## Rotational autoionisation: quantum defects from window resonances

### Channels and frame transformation

A Rydberg electron with $l=1$ moves around a homonuclear diatomic ion in a $^2\Sigma_g^+$ state. Spin is left out, the vibrational state of the ion is held fixed, and the p wave is not mixed with other partial waves. The total angular momentum $N\ge1$ and the parity are conserved.

Outside a core region the electron feels a pure Coulomb potential, and a channel is labelled by the rotational quantum number $N^+$ of the ion. Inside the core region the Born–Oppenheimer separation is taken to hold. There the projection $\Lambda$ of the electron's angular momentum on the axis is conserved, and the electron acquires a phase shift $\pi\mu_\sigma$ for $\Lambda=0$ or $\pi\mu_\pi$ for $\Lambda=1$. Both quantum defects are taken to be independent of energy and bond length. We write

$$\delta=\mu_\sigma-\mu_\pi,\qquad \bar\mu=\tfrac12(\mu_\sigma+\mu_\pi),$$

and take $0<|\delta|<1/2$.

The possible values of $N^+$ are $N-1$, $N$ and $N+1$. The channel $N^+=N$ differs in parity from the other two. It is a pure $\Pi$ state, called $\Pi^-$, and its levels lie $\mathrm{Ry}/(n-\mu_\pi)^2$ below its threshold, where Ry is the Rydberg energy for the reduced mass of electron and ion.

We consider energies $E$ between the thresholds of the other two channels, so that $N^+=N-1$ is open (index $o$) and $N^+=N+1$ is closed (index $c$). The closed threshold $E_c$ defines the effective quantum number $\nu$ and the local spacing $\Delta$ of the series:

$$E=E_c-\frac{\mathrm{Ry}}{\nu^2},\qquad \Delta=\frac{dE}{d\nu}=\frac{2\,\mathrm{Ry}}{\nu^3}. \tag{1}$$

The inner and outer bases are connected by the Clebsch–Gordan coefficients $U_{N^+\Lambda}=(-1)^{\Lambda+1}\sqrt{1+\Lambda}\,\langle N\,\Lambda,\,1\,{-\Lambda}|N^+\,0\rangle$. With rows $o,c$ and columns $\sigma,\pi$,

$$U=\begin{pmatrix}a&b\\-b&a\end{pmatrix},\qquad a^2=\frac{N}{2N+1},\quad b^2=\frac{N+1}{2N+1},$$

where $a,b>0$. Two abbreviations are used below:

$$p=b^2-a^2=\frac1{2N+1},\qquad \kappa=4a^2b^2=1-p^2=\frac{4N(N+1)}{(2N+1)^2}.$$

The reaction matrix in the outer basis is $K=U\,\mathrm{diag}(\tan\pi\mu_\sigma,\tan\pi\mu_\pi)\,U^T$. Its element $K_{oc}=ab(\tan\pi\mu_\pi-\tan\pi\mu_\sigma)$ is the non-adiabatic coupling through which the ion passes rotational energy to the electron.

### Eliminating the closed channel

Let $f$ and $g$ be the energy-normalised regular and irregular Coulomb functions. In the open channel they behave at large distance as $\sin\xi$ and $-\cos\xi$ times a common amplitude, with $\xi$ the Coulomb phase. In the closed channel their exponentially growing parts are $\sin\pi\nu$ and $-\cos\pi\nu$ times a common function. With channel functions $\Phi_i$, two independent solutions outside the core are

$$\Psi_j=\Phi_j f_j-\sum_i\Phi_i\,g_iK_{ij},\qquad j=o,c.$$

The physical solution $\Psi_o+x\Psi_c$ must have no growing part, so $x\sin\pi\nu+(K_{co}+xK_{cc})\cos\pi\nu=0$. Solving for $x$ leaves the radial function $f_o-g_oK_{\rm phys}$ in the open channel, with

$$K_{\rm phys}=K_{oo}-K_{oc}\,[\tan\pi\nu+K_{cc}]^{-1}K_{co}. \tag{2}$$

The scattering matrix is $S=(1+iK)(1-iK)^{-1}=U\,\mathrm{diag}(e^{2i\pi\mu_\sigma},e^{2i\pi\mu_\pi})\,U^T$. Multiplying out gives

$$|S_{oc}|^2=\frac{4N(N+1)}{(2N+1)^2}\sin^2\pi\delta,\qquad S_{cc}=e^{2i\pi\bar\mu}\,(\cos\pi\delta+ip\sin\pi\delta). \tag{3}$$

Combining the solutions with the matrix $(1-iK)^{-1}$ turns their radial parts into $\tfrac12[(f+ig)S+(f-ig)]$. The growing parts of $f\pm ig$ are proportional to $\mp ie^{\pm i\pi\nu}$, and the same elimination yields

$$S_{\rm phys}=\frac{1+iK_{\rm phys}}{1-iK_{\rm phys}}=S_{oo}-\frac{S_{oc}S_{co}}{S_{cc}-e^{-2i\pi\nu}}.$$

The resonances are the poles, $e^{-2i\pi\nu}=S_{cc}$. Unitarity gives $|S_{cc}|^2=1-|S_{oc}|^2$, so they lie at $\nu=n-\mu_c-i\gamma/2$, with integer $n$ and

$$\mu_c=\bar\mu+\frac{\arctan(p\tan\pi\delta)}{2\pi},\qquad \gamma=-\frac{\ln(1-|S_{oc}|^2)}{2\pi}. \tag{4}$$

The autoionisation width $\Gamma$ is defined by $\mathrm{Im}\,E=-\Gamma/2$ at the pole. To first order in $\gamma/\nu$, Eq. (1) gives $\Gamma=\gamma\Delta$, with $\Delta$ taken at the real part of $\nu$. The ratio of width to spacing is therefore independent of $\nu$. To lowest order in $\delta$ we have $\gamma=|S_{oc}|^2/2\pi=\pi\kappa\delta^2/2$, and

$$\Gamma=4\pi\,\mathrm{Ry}\,\frac{N(N+1)}{(2N+1)^2}\,\frac{(\mu_\sigma-\mu_\pi)^2}{\nu^3}. \tag{5}$$

### The window profile

Absorption from a non-rotating $^1\Sigma_g^+$ level leads to $N=1$, so that $p=1/3$ and $\kappa=8/9$. The open channel is $N^+=0$, and the resonances form the $np2$ series converging on $N^+=2$.

We assume a spherical initial orbital and a radial dipole integral $D$ that is the same for both $\Lambda$ and independent of energy. The dipole operator then produces the angular function of channel $o$, and the amplitudes for reaching the eigenchannel solutions

$$\Psi_\Lambda=\sum_i\Phi_iU_{i\Lambda}\,(f_i\cos\pi\mu_\Lambda-g_i\sin\pi\mu_\Lambda)$$

are $DU_{o\Lambda}$, that is, $Da$ and $Db$.

The combination without a growing part is $a\sin\pi(\nu+\mu_\pi)\,\Psi_\sigma+b\sin\pi(\nu+\mu_\sigma)\,\Psi_\pi$. Put $X=a^2\sin\pi(\nu+\mu_\pi)$ and $Y=b^2\sin\pi(\nu+\mu_\sigma)$. The dipole amplitude of this combination is $D(X+Y)$, and the amplitude of its open-channel wave is $|Xe^{i\pi\mu_\sigma}+Ye^{i\pi\mu_\pi}|$. Normalising that wave to unit amplitude gives the intensity $I$, defined as the cross section divided by the photon energy:

$$I\propto\frac{(X+Y)^2}{(X+Y)^2\cos^2(\pi\delta/2)+(Y-X)^2\sin^2(\pi\delta/2)}.$$

With $T=\tan\pi(\nu+\bar\mu)$ and $t=\tan(\pi\delta/2)$, the addition theorems give $(Y-X)/(Y+X)=(pT+t)/(T+pt)$. Hence

$$\frac{I}{I_{\max}}=\frac{(T+pt)^2}{(T+pt)^2+t^2(pT+t)^2}. \tag{6}$$

The intensity vanishes once in each unit interval of $\nu$, at $T=-pt$. These zeros lie at $\nu=n-\mu_w$, with

$$\mu_w=\bar\mu+\varphi(\delta),\qquad \varphi(\delta)=\frac1\pi\arctan\!\Big(p\tan\frac{\pi\delta}{2}\Big). \tag{7}$$

On either side of a zero, $I$ reaches $I_{\max}/2$ at $T_\pm=(-pt\pm t^2)/(1\mp pt)$. The distance $w$ in $\nu$ between these two points obeys

$$\tan\pi w=\frac{T_+-T_-}{1+T_+T_-}=\frac{2\kappa t^2}{1-t^4}=\frac{\kappa\sin^2\pi\delta}{2\cos\pi\delta}. \tag{8}$$

The right side is positive, so $w<1/2$: each resonance is a dip, or window, narrower than half a period. To first order in $w/\nu$ its full width at half depth is $W=w\Delta$. To lowest order in $\delta$, Eq. (8) gives $w=\gamma$.

### The inverse problem

The following readings are made for the exercise. They describe a model of D$_2$ with an ion mass of 4.028 amu, and the parameters inferred from them belong to that model. Energies are expressed as wavenumbers, so that Ry = 109722.4 cm⁻¹.

The table lists five windows of the $np2$ series, free of instrumental broadening. The positions $E_j$ of the zeros are measured from the $N^+=0$ threshold, and the labels $n_j$ correspond to $|\mu_w|<1/2$.

| $n_j$ | $E_j$ (cm⁻¹) | $W_j$ (cm⁻¹) |
|---|---|---|
| 26 | 11.76 | 1.13 |
| 28 | 34.36 | 0.88 |
| 31 | 60.45 | 0.68 |
| 35 | 85.27 | 0.44 |
| 40 | 106.47 | 0.31 |

All errors are independent. The standard uncertainty is $u_E$ = 0.02 cm⁻¹ for each position and $u_W$ = 0.02 cm⁻¹ for each width. One further reading places the $\Pi^-$ level with $N=1$ and $n$ = 20 at $B$ = 272.9 ± 0.2 cm⁻¹ below the $N^+=1$ threshold.

The task is to find $E_c$, $\mu_\sigma$, $\mu_\pi$ and the autoionisation width, with their uncertainties.

### Solution

**Positions.** We minimise $\sum_j[E_j-E_c+\mathrm{Ry}/\nu_j^2]^2$ with $\nu_j=n_j-\mu_w$. The condition on $E_c$ makes it the mean of the five quantities $E_j+\mathrm{Ry}/\nu_j^2$. The condition on $\mu_w$ then reads

$$\sum_j(\Delta_j-\bar\Delta)\Big(E_j+\frac{\mathrm{Ry}}{\nu_j^2}\Big)=0,$$

where $\Delta_j=2\,\mathrm{Ry}/\nu_j^3$ and $\bar\Delta$ is their mean. The root is $\mu_w$ = 0.1069, and $E_c$ = 175.404 cm⁻¹. The sum of squared residuals in units of $u_E^2$ is $\chi^2$ = 2.2, for three degrees of freedom.

**Widths.** In the order of the table, the ratios $W_j/\Delta_j$ are 0.089, 0.087, 0.091, 0.085 and 0.090. Least squares for $W_j=w\Delta_j$ gives

$$w=\frac{\sum_j\Delta_jW_j}{\sum_j\Delta_j^2},$$

or $w$ = 0.0887. Here $\chi^2$ = 2.7 for four degrees of freedom, so the data are compatible with a constant ratio of width to spacing.

**Defects.** Equation (8) is a quadratic equation for $\cos\pi\delta$. Its positive root is

$$\cos\pi\delta=\sqrt{1+z^2}-z,\qquad z=\frac{\tan\pi w}{\kappa}, \tag{9}$$

which gives $|\delta|$ = 0.2402. By Eq. (7),

$$\mu_\sigma=\mu_w-\varphi(\delta)+\frac\delta2,\qquad \mu_\pi=\mu_w-\varphi(\delta)-\frac\delta2. \tag{10}$$

Since $w$ is even in $\delta$, two solutions reproduce the positions and widths equally well:

| Branch | $\mu_\sigma$ | $\mu_\pi$ |
|---|---|---|
| $\delta>0$ | 0.1852 | -0.0550 |
| $\delta<0$ | 0.0286 | 0.2688 |

The $\Pi^-$ level gives an independent value, $\mu_\pi=n-\sqrt{\mathrm{Ry}/B}$ = -0.0515. Its uncertainty is that of $B$ divided by the local spacing of this level, which makes 0.0073. To choose between the branches we need their uncertainties as well.

The inversion by Eqs. (9) and (10) leaves the sign of $\delta$ open, and the figure shows why, with the profile (6) of the $n$ = 26 window plotted against $\nu$ for both branches at $N=1$ and $|\delta|$ = 0.2402. The two curves share the zero at $\nu$ = 25.893 and the half-depth width $w$ = 0.0887. They are mirror images about that zero and differ only in the sense of their asymmetry, which the tabulated positions and widths do not record.

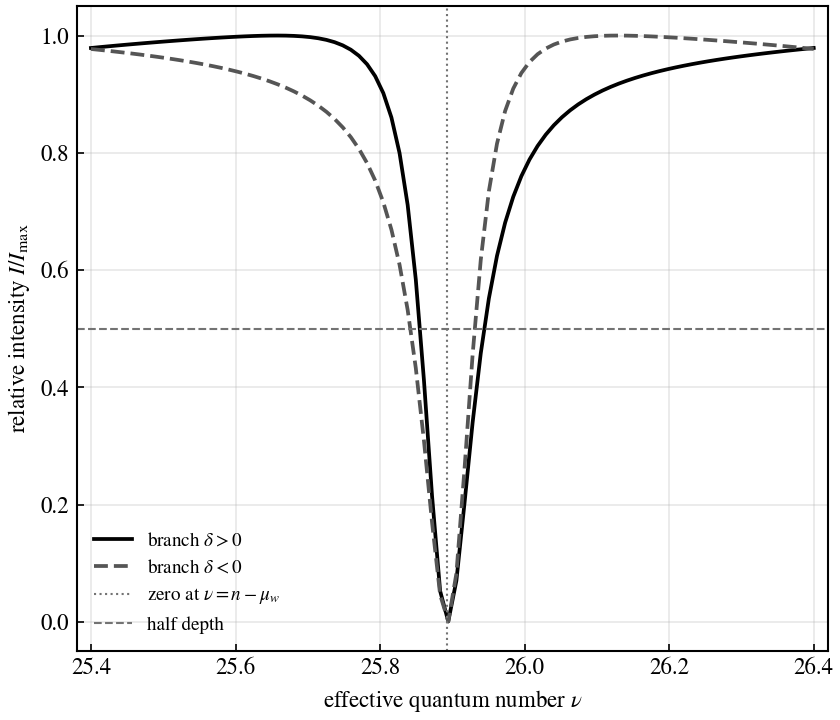

### Propagation of errors

We work to first order in the errors, drop terms proportional to the residuals, and write $u(y)$ for the standard uncertainty of $y$.

A change in the parameters shifts the calculated positions by $dE_c-\Delta_j\,d\mu_w$. The response to errors $dE_j$ is therefore that of a straight-line fit against $\Delta_j$:

$$d\mu_w=-\frac1Q\sum_j(\Delta_j-\bar\Delta)\,dE_j,\qquad Q=\sum_j(\Delta_j-\bar\Delta)^2,$$

and $dE_c$ is the mean of the $dE_j$ plus $\bar\Delta\,d\mu_w$. Because $\sum_j(\Delta_j-\bar\Delta)=0$, the mean is uncorrelated with $d\mu_w$, and an offset common to all positions leaves $\mu_w$ unchanged. Adding variances, here and in the formula for $w$, gives

$$u(\mu_w)=\frac{u_E}{\sqrt Q},\qquad u(E_c)=u_E\sqrt{\frac15+\frac{\bar\Delta^2}{Q}},\qquad u(w)=\frac{u_W}{\sqrt{\sum_j\Delta_j^2}}.$$

The values are $u(\mu_w)$ = 0.0027, $u(E_c)$ = 0.023 cm⁻¹ and $u(w)$ = 0.0011.

An error in $\mu_w$ also reaches $w$, through $d\Delta_j/\Delta_j=3\,d\mu_w/\nu_j$. This contribution is at most $3w\,u(\mu_w)/\nu_1$, with $\nu_1$ the smallest $\nu_j$, and so amounts to at most 2.6 per cent of $u(w)$. We drop it and treat $w$ and $\mu_w$ as independent.

Logarithmic differentiation of Eq. (8) gives

$$\frac{d\delta}{dw}=\frac{\sin2\pi\delta}{(1+\cos^2\pi\delta)\,\sin2\pi w}. \tag{11}$$

For small $\delta$ this becomes $\delta/2w$, so the relative error of $\delta$ is half that of $w$. For the present data its magnitude is 1.23, and $u(\delta)$ = 0.0013.

Differentiating Eq. (10) gives

$$d\mu_\sigma=d\mu_w+(\tfrac12-\varphi')\,d\delta,\qquad d\mu_\pi=d\mu_w-(\tfrac12+\varphi')\,d\delta,$$

where $\varphi'=p(1+t^2)/[2(1+p^2t^2)]$, equal to 0.190 on both branches. It follows that

$$u^2(\mu_{\sigma,\pi})=u^2(\mu_w)+(\tfrac12\mp\varphi')^2u^2(\delta),$$

$$\mathrm{cov}(\mu_\sigma,\mu_\pi)=u^2(\mu_w)-(\tfrac14-\varphi'^2)\,u^2(\delta).$$

In units of the combined uncertainty, the $\Pi^-$ value of $\mu_\pi$ differs from the branch $\delta>0$ by 0.4 and from the branch $\delta<0$ by 41. It selects the first branch:

$\mu_\sigma$ = 0.1852 ± 0.0027, $\mu_\pi$ = -0.0550 ± 0.0029, $E_c$ = 175.404 ± 0.023 cm⁻¹.

The two defects share the error of $\mu_w$ and have a correlation coefficient of 0.89. Their difference, which is fixed by the widths, is known better than either defect.

### The autoionisation width

Equations (3) and (4) give $|S_{oc}|^2$ = 0.417 on both branches. The error of $\delta$ enters $\gamma$ through

$$\frac{d\gamma}{d\delta}=\frac{\kappa\sin2\pi\delta}{2\,(1-|S_{oc}|^2)},$$

so that $\Gamma/\Delta=\gamma$ = 0.0859 ± 0.0010. The selected branch has $\mu_c$ = 0.1134. The resonance with $n$ = 26 then has $\Gamma$ = 1.086 ± 0.013 cm⁻¹, where the uncertainty is that carried by $\gamma$.

The half-depth ratio $w$ exceeds $\gamma$ by 3.3 per cent. Identifying the window width with the lowest-order width (5) would give $|\delta|=\sqrt{2w/\pi\kappa}$ = 0.2521, which lies 9.1 standard uncertainties above the result of Eq. (9). At the precision of these data the lowest-order width (5) is therefore not adequate for the inversion.